# Spin flop in a Co/Ru/Co trilayer: the equal-moment assumption

**Question.** Two ferromagnetic layers of magnetization $M$ are coupled antiferromagnetically. An easy-axis field $H>0$ is applied.
(a) Derive the spin-flop and saturation fields for equal moments. (b) Locate where equality of the moments enters. (c) Derive the first correction for thicknesses $t(1+\delta)$ and $t(1-\delta)$, with $0<\delta\ll1$. (d) Evaluate it for a model Co/Ru/Co trilayer with 0.8 nm Ru.

**Premises.** Each layer is a single rigid moment at zero temperature. Moments rotate in the film plane, which contains the easy axis, at angles $\theta_1,\theta_2$ from $H$. Stray fields are set to zero. The coupling energy per area is $J\cos(\theta_1-\theta_2)$ with $J>0$, and the anisotropy energy per volume is $K\sin^2\theta_i$ with $K>0$. Define

$$H_J=\frac{2J}{\mu_0Mt},\qquad H_K=\frac{2K}{\mu_0M},\qquad H_J>2H_K .$$

The energy per area divided by $\mu_0Mt$ is

$$e=\frac{H_J}{2}\cos(\theta_1-\theta_2)-H\left[(1+\delta)\cos\theta_1+(1-\delta)\cos\theta_2\right]+\frac{H_K}{2}\left[(1+\delta)\sin^2\theta_1+(1-\delta)\sin^2\theta_2\right].$$

## (a) Equal moments, $\delta=0$ (4 marks)

The antiparallel state has $e_{AP}=-H_J/2$. The scissored state $\theta_1=-\theta_2=\theta$ has

$$e=-\frac{H_J}{2}+H_K+(H_J-H_K)\cos^2\theta-2H\cos\theta .$$

Its minimum is at $\cos\theta=H/(H_J-H_K)$, so it saturates at $H_{sat}=H_J-H_K$. Below saturation,

$$e_{sc}=-\frac{H_J}{2}+H_K-\frac{H^2}{H_J-H_K}.$$

The equilibrium flop field is defined by $e_{sc}=e_{AP}$:

$$H_{sf}=\sqrt{H_K(H_J-H_K)} .$$

The condition $H_J>2H_K$ gives $H_{sf}<H_{sat}$.

## (b) Where the assumption enters (2 marks)

It enters in $e_{AP}$. With equal moments, the two Zeeman terms cancel and $e_{AP}$ does not depend on $H$. With $\delta>0$, the lower antiparallel state has the thicker layer along $H$, and

$$e_{AP}=-\frac{H_J}{2}-2\delta H .$$

## (c) First correction (4 marks)

For $\theta_1=-\theta_2$ the terms in $\delta$ cancel. The scissored state was stationary at $\delta=0$, so its relaxation changes $e_{sc}$ at order $\delta^2$. To first order, equal energies require

$$H_K-\frac{H^2}{H_J-H_K}+2\delta H=0 .$$

Inserting $H=H_{sf}+\Delta H$ and keeping linear terms gives

$$\boxed{\Delta H_{sf}=\delta\,(H_J-H_K)},\qquad \frac{\Delta H_{sf}}{H_{sf}}=\delta\sqrt{\frac{H_J-H_K}{H_K}} .$$

Since $H_J>2H_K$, the square root exceeds 1: the relative shift of the flop field exceeds $\delta$.

**Next order.** Let both moments turn by a common angle $\varphi$, so $\theta_1=\theta+\varphi$ and $\theta_2=-\theta+\varphi$. At $H=H_{sf}$, where $\cos^2\theta=H_K/(H_J-H_K)$, the energy changes by

$$2\delta H_J\sin\theta\cos\theta\,\varphi+2H_K\cos^2\theta\,\varphi^2 .$$

Minimizing over $\varphi$ lowers $e_{sc}$ by $\delta^2B$, with

$$B=\frac{H_J^2\sin^2\theta}{2H_K}=\frac{H_J^2(H_J-2H_K)}{2H_K(H_J-H_K)} .$$

Collecting terms of order $\delta^2$ in the equal-energy condition gives the next contribution to the flop field:

$$\Delta_2H_{sf}=\delta^2\,\frac{(H_J-H_K)(H_J-H_K-B)}{2H_{sf}} .$$

**Stability limits.** The antiparallel state loses stability when the determinant of second derivatives of $e$ vanishes:

$$(1-\delta^2)(H^2-H_K^2)=H_J(H_K+\delta H).$$

Hence $H_{AP}=\sqrt{H_K(H_J+H_K)}+\delta H_J/2$ to first order. The same test on the parallel state gives

$$H_{sat}=\frac{H_J}{1-\delta^2}-H_K ,$$

whose shift begins at order $\delta^2$.

## (d) Size in the model trilayer (2 marks)

Assumed parameters are $M=$ 1.4 × 10⁶ A/m, $t=$ 2 nm, $J=$ 0.001 J/m², $K=$ 10⁵ J/m³ and $\delta=$ 0.02. The layers are then 2.04 nm and 1.96 nm thick. These give $\mu_0H_J=$ 0.714 T and $\mu_0H_K=$ 0.143 T, which satisfy $H_J>2H_K$.

| Field | Equal moments, $\mu_0H$ (T) | Leading shift (T) | Relative shift (%) |
|---|---|---|---|
| Equilibrium flop | 0.286 | 0.0114 | 4 |
| Antiparallel stability limit | 0.350 | 0.00714 | 2.04 |
| Saturation | 0.571 | 2.86 × 10⁻⁴ | 0.0500 |

The saturation entry uses the full expression in $\delta$. The second-order flop term is −3.07 × 10⁻⁴ T, or 2.69 % of the first-order shift in magnitude.

The scissored energy meets the antiparallel energy at a higher field when the moments are unequal: the crossing moves from 0.286 T to 0.297 T, because the antiparallel energy is flat for equal moments but falls with $H$ for $\delta=$ 0.02. The curves show $\mu_0(e+H_J/2)$ to first order in $\delta$ against the applied field, with $\mu_0H_J=$ 0.714 T and $\mu_0H_K=$ 0.143 T held fixed. To this order the scissored curve is the same in both cases.

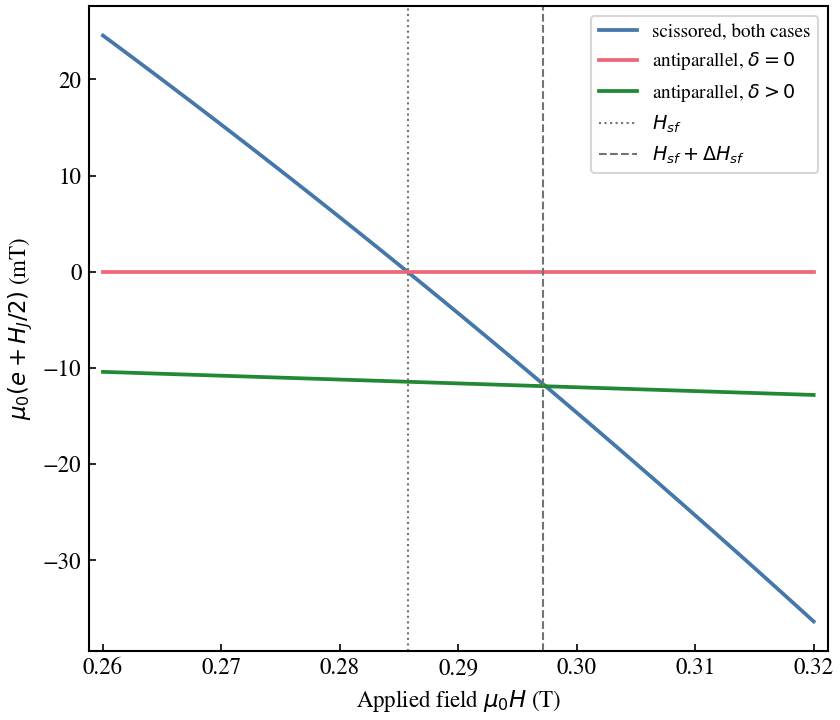

**Answer.** In this model, a thickness imbalance $\delta$ of 2 % raises the equilibrium flop field by 4 % to first order. The amplification factor is $\sqrt{(H_J-H_K)/H_K}=$ 2.